# Ion-energy window for HfO₂ over silicon in a BCl₃ plasma

## 1. Problem

Blanket HfO₂ and silicon samples are etched side by side in a BCl₃ plasma. The ion energy $E$ is varied at fixed ion flux and fixed neutral supply. The readings below are made for the exercise and rounded as data are.

| Ion energy (eV) | HfO₂ rate (nm/s) | Si rate (nm/s) |
|---|---|---|
| 50 | 0.322 | 0.208 |
| 65 | 0.447 | 0.448 |
| 80 | 0.563 | 0.647 |
| 100 | 0.710 | 0.895 |

- Each rate carries an independent random error of zero mean and standard deviation $\sigma$ = 0.005 nm/s.
- The energy scale may carry a common offset: true energies are $E_k+\delta$, with $|\delta|$ at most 2 eV.
- A further run at 30 eV gave 0.102 nm/s for HfO₂ and 0.002 nm/s for silicon. It is kept out of the fit and serves as a check.

**Find**

1. the energy range in which HfO₂ etches and silicon does not;
2. the highest energy at which the selectivity is still 5;
3. the errors of both;
4. a setting for the ion energy that allows for these errors.

## 2. Model and conventions

Index 1 is HfO₂, index 2 is silicon. Let $x=\sqrt{E/E_0}$ with $E_0=1$ eV, so $x$ is a pure number. The rates are modelled as

$$R_i(E)=\begin{cases}A_i\,(x-x_i), & x>x_i\\ 0, & x\le x_i\end{cases}\qquad x_i=\sqrt{E_i/E_0}.$$

Premises:

- ions arrive with a single energy $E$;
- $A_i>0$ and the threshold $E_i$ do not depend on $E$;
- there is no etching without ions above threshold, and no deposition.

With this convention $A_i$ has the unit of a rate. Four parameters are unknown: $A_1,A_2,E_1,E_2$.

## 3. What the model says about selectivity

Suppose $E_1<E_2$. Three ranges follow from the rate law:

- $E\le E_1$: neither material etches.
- $E_1<E\le E_2$: HfO₂ etches, silicon does not. This is the window.
- $E>E_2$: both etch, and the selectivity $S=R_1/R_2$ is finite.

In the third range write $x-x_1=(x-x_2)+(x_2-x_1)$. Then

$$S=\frac{A_1(x-x_1)}{A_2(x-x_2)}=\frac{A_1}{A_2}\left[1+\frac{x_2-x_1}{x-x_2}\right].$$

Differentiate, with $dx/dE=1/(2xE_0)$:

$$\frac{dS}{dE}=-\frac{A_1}{A_2}\,\frac{x_2-x_1}{2xE_0\,(x-x_2)^2}<0 .$$

So $S$ falls monotonically. It diverges as $E\to E_2$ from above and tends to $r=A_1/A_2$ as $E\to\infty$. The bracket exceeds 1 at every finite energy, so $S>r$ throughout.

**Energy for a given selectivity.** Solve the formula for $x$, with $S>r$:

$$x_S=x_2+\frac{x_2-x_1}{S/r-1}.$$

By monotonicity, the selectivity is at least $S$ for $E_2<E\le E_0x_S^2$.

## 4. Fit

Above threshold each rate is a straight line in $x$. Take $n=4$ points $x_k=\sqrt{E_k/E_0}$, common to both materials, and define

$$\bar x=\frac1n\sum_k x_k,\qquad Q=\sum_k(x_k-\bar x)^2 .$$

Minimise the sum of squared residuals for material $i$ with respect to slope and intercept. The intercept condition sends the line through $(\bar x,\bar R_i)$. The slope condition then gives

$$A_i=\frac1Q\sum_k(x_k-\bar x)R_{ik},\qquad x_i=\bar x-\frac{\bar R_i}{A_i}.$$

The second relation is the zero of the fitted line.

Numbers: $\bar x$ = 8.519 and $Q$ = 4.679.

| | HfO₂ | Si |
|---|---|---|
| mean rate (nm/s) | 0.5105 | 0.5495 |
| $A_i$ (nm/s) | 0.1324 | 0.2338 |
| $x_i$ | 4.665 | 6.169 |
| $E_i=E_0x_i^2$ (eV) | 21.8 | 38.1 |

The order $E_1<E_2$ is thus a result of the data. Both thresholds lie below the lowest energy of the table, so every fitted point is on the sloping branch, as the fit requires.

**Residuals.** Form $\chi_i^2=\sum_k[R_{ik}-A_i(x_k-x_i)]^2/\sigma^2$. Two parameters are fitted to four points, so its expectation is $n-2=2$. For normal errors its standard deviation is $\sqrt{2(n-2)}=2$. The data give 1.8 for HfO₂ and 1.6 for silicon. Both lie within one standard deviation of the expectation.

## 5. Random errors

### Error of a fitted line

The fitted rate at any $x$ is a weighted sum of the readings:

$$\hat R_i(x)=\bar R_i+A_i(x-\bar x)=\sum_k c_k(x)\,R_{ik},\qquad c_k(x)=\frac1n+\frac{(x-\bar x)(x_k-\bar x)}{Q}.$$

The errors are independent, so the variance of $\hat R_i(x)$ is $\sigma^2\sum_kc_k^2$. The cross term vanishes because $\sum_k(x_k-\bar x)=0$. Hence

$$\operatorname{var}\hat R_i(x)=\sigma^2h(x),\qquad h(x)=\frac1n+\frac{(x-\bar x)^2}{Q}.$$

The same $h$ serves both materials, since they share the energies. It grows with the distance from $\bar x$: a threshold is an extrapolation and pays for it.

### One formula for all inferred energies

An energy of given selectivity is defined by $\hat R_1(x)=S\hat R_2(x)$. Let the lines be in error by $\delta\hat R_1$ and $\delta\hat R_2$ at that $x$. To first order,

$$A_1\,\delta x+\delta\hat R_1=S\,(A_2\,\delta x+\delta\hat R_2)
\;\Rightarrow\;
\delta x=\frac{\delta\hat R_1-S\,\delta\hat R_2}{SA_2-A_1}.$$

The two materials have independent errors, so

$$\boxed{\;\sigma_x=\frac{\sigma\sqrt{(1+S^2)\,h(x)}}{|SA_2-A_1|}\;}$$

Two limits give the thresholds:

- $S=0$ is the zero of the HfO₂ line: $\sigma_{x_1}=\sigma\sqrt{h(x_1)}/A_1$.
- $S\to\infty$ is the zero of the silicon line: $\sigma_{x_2}=\sigma\sqrt{h(x_2)}/A_2$.

Since $E=E_0x^2$, the energy error is $\sigma_E=2E_0x\,\sigma_x$ to the same order.

### Numbers

- HfO₂ threshold: $E_1$ = 21.8 ± 0.7 eV.
- Silicon threshold: $E_2$ = 38.1 ± 0.3 eV.
- Window width: $E_2-E_1$ = 16.3 ± 0.7 eV. The two threshold errors are independent and add in squares.

The width exceeds ten of its standard errors. The HfO₂ threshold is the less certain of the two. Its line is flatter, which raises $\sigma/A_1$, and its zero lies farther from $\bar x$, which raises $h$.

**Slope ratio.** From the slope formula, $\sigma_{A}=\sigma/\sqrt Q$ for either material. The relative errors add in squares:

$$\sigma_r=r\,\sigma_A\sqrt{\frac1{A_1^2}+\frac1{A_2^2}} .$$

The result is $r$ = 0.566 ± 0.011. This is below 1, so at high energy the model etches silicon faster than HfO₂.

## 6. Error of the energy scale

The offset $\delta$ moves all energies together, so repeated runs do not average it out. To isolate its effect, place the readings on the fitted lines: $R_{ik}=A_i(x_k-x_i)$ in recorded abscissas.

The true abscissas are $x_k+\varepsilon_k$. To first order in $\delta$,

$$\varepsilon_k=\frac{\delta}{2x_kE_0}.$$

Seen from the true abscissas, the readings are the old line plus an apparent rate error:

$$R_{ik}=A_i\,[(x_k+\varepsilon_k)-x_i]-A_i\varepsilon_k .$$

Insert $\delta\hat R_i=-A_i\sum_kc_k\varepsilon_k$ into the expression for $\delta x$ in section 5. The factor $SA_2-A_1$ cancels:

$$\delta x=\sum_kc_k(x)\,\varepsilon_k .$$

With $\delta E=2E_0x\,\delta x$ this becomes

$$\boxed{\;\delta E=g(x)\,\delta,\qquad g(x)=x\sum_k\frac{c_k(x)}{x_k}\;}$$

The rule holds for both thresholds and for every energy of given selectivity.

Numbers: $g(x_1)$ = 0.81 and $g(x_2)$ = 0.94.

**Window width.** The width changes by $[g(x_2)-g(x_1)]\,\delta$. For the largest offset this is 0.26 eV, less than the random error of the width.

**Setting on the same scale.** Suppose the tool is set by the same recorded energy. The true threshold is $E_2+g\delta$, and its recorded value is lower by $\delta$. The setting is therefore wrong by

$$(g-1)\,\delta ,$$

not by $\delta$. For $E_2$ its largest magnitude is 0.12 eV. Most of the offset cancels because data and setting share it.

## 7. Check with the run kept aside

At 30 eV, $x$ = 5.477, which lies between $x_1$ and $x_2$.

- **HfO₂.** The fitted line predicts 0.108 nm/s. The difference between a new reading and the prediction has variance $\sigma^2[1+h(x)]$, because the new error is independent of the fit. Its standard deviation is 0.009 nm/s. The reading of 0.102 nm/s differs by less than this.
- **Silicon.** The model predicts zero. The reading of 0.002 nm/s differs from zero by less than $\sigma$. The sloping line continued below its threshold would give -0.162 nm/s, so the cut at threshold is needed to describe this run.

Both readings agree with an energy inside the window.

The fitted HfO₂ rate is compared with the fitted silicon rate as the ion energy varies at fixed ion flux and neutral supply; the points are the run at 30 eV, which was kept out of the fit. Between $E_1$ and $E_2$ only the HfO₂ curve lies above zero, and both points lie close to their curves. Above $E_2$ the silicon curve rises more steeply and crosses the HfO₂ curve at 66.2 eV.

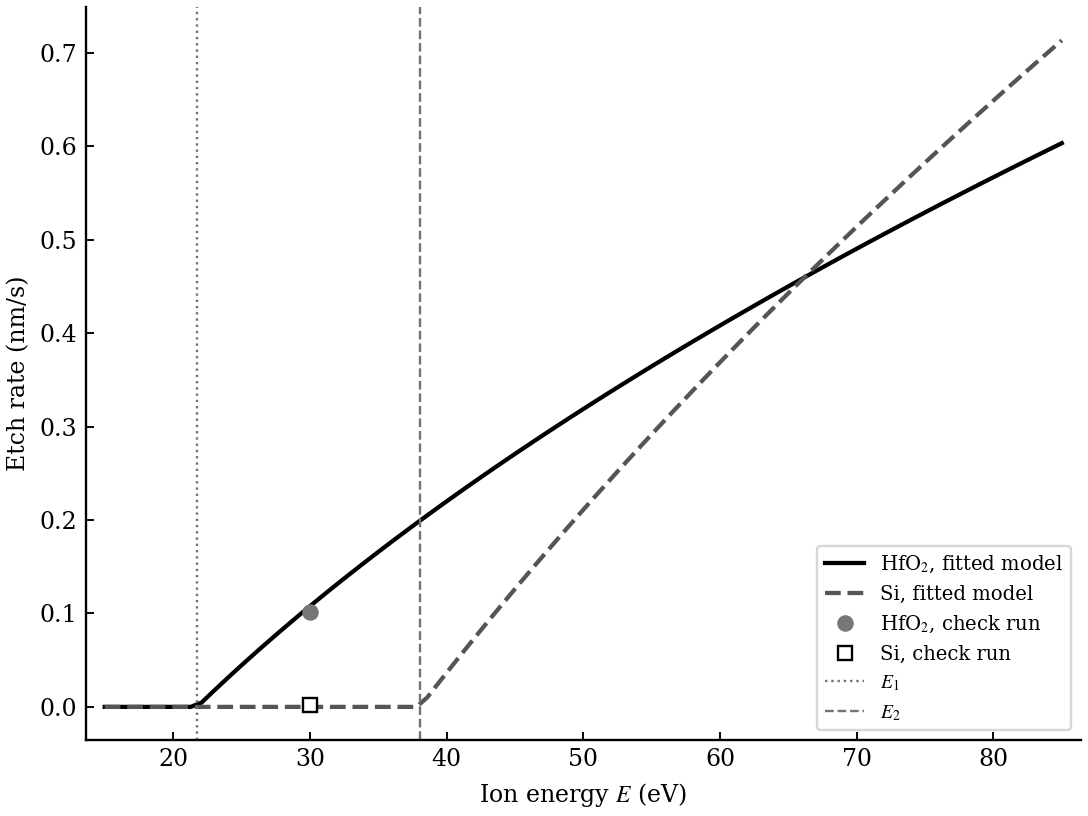

## 8. Above the window

### Highest energy for the required selectivity

For $S$ = 5 the inverse formula gives $x_S$ = 6.361, hence

$E_S$ = 40.5 ± 0.3 eV (random error).

This is 2.4 eV above the silicon threshold. On the recorded scale the offset adds at most 0.09 eV in magnitude.

Because $r<1$, there is also an energy of equal rates. Set $S=1$: it lies at 66.2 ± 0.6 eV.

### Error of the selectivity at a fixed energy

For a ratio of two independent fitted rates,

$$\frac{\sigma_S^2}{S^2}=\sigma^2h\left(\frac1{\hat R_1^2}+\frac1{\hat R_2^2}\right)
\;\Rightarrow\;
\sigma_S=\frac{\sigma\sqrt{h(x)\,(1+S^2)}}{\hat R_2(x)} .$$

This is $|dS/dx|\,\sigma_x$ with $\sigma_x$ from section 5, since $SA_2-A_1=A_1(x_2-x_1)/(x-x_2)$. As $E\to E_2$ from above, $\sigma_S$ diverges while $\sigma_x$ stays finite. Near the edge it is therefore the energy, not the selectivity, that should be quoted with an error.

### Silicon loss

An HfO₂ film of thickness $d$ clears in the time $d/R_1$. Exposure continues for a fraction $f$ of that time. The silicon loss is

$$\ell=R_2\,\frac{fd}{R_1}=\frac{fd}{S}\quad(E>E_2),\qquad \ell=0\quad(E_1<E\le E_2).$$

Take $d$ = 4 nm and $f$ = 0.5:

| $E$ (eV) | $S$ from the fit | $\sigma_S$ | Silicon loss (nm) |
|---|---|---|---|
| 42 | 3.30 | 0.25 | 0.61 |
| 50 | 1.51 | 0.04 | 1.32 |
| 65 | 1.02 | 0.01 | 1.97 |
| 100 | 0.79 | 0.01 | 2.54 |

## 9. Choice of the setting

Inside the window $R_1$ rises with $E$. The fastest HfO₂ removal without silicon loss is therefore at the upper edge $E_2$. The edge is uncertain, so step back by three standard errors and by the largest setting error from the offset:

$$E_{\text{set}}=E_2-3\sigma_{E_2}-|g(x_2)-1|\,|\delta|_{\max}.$$

- Setting: $E_{\text{set}}$ = 37.0 eV on the recorded scale.
- HfO₂ rate there: 0.188 ± 0.006 nm/s, with the error $\sigma\sqrt{h}$ of the fitted line.
- Time to clear 4 nm: 21.3 s.
- Rate given up relative to the edge: 5.8 %.

The setting lies above the HfO₂ threshold by more than ten standard errors of $E_1$. The upper edge, not the lower one, fixes the margin.

## 10. Follow-up: how many repeats?

**Question.** Each of the four runs is repeated $m$ times with independent errors. Which $m$ brings the random error of $E_1$ down to 0.3 eV or less?

**Solution.** With $m$ readings at each energy, $n$ becomes $mn$ and $Q$ becomes $mQ$, while $\bar x$ stays. Thus $h\to h/m$ and $\sigma_{E_1}\to\sigma_{E_1}/\sqrt m$, for the same fitted $A_1$ and $x_1$. The condition is

$$m\ge\left(\frac{\sigma_{E_1}}{\sigma_{\text{goal}}}\right)^2 .$$

The right side is 4.72, so $m$ = 5. The factor $g(x_1)$ is unchanged, because $m$ equal weights $c_k/m$ replace each $c_k$. The offset still moves $E_1$ by up to 1.6 eV. On the absolute energy scale, this part of the error yields to a better calibration and not to repeats.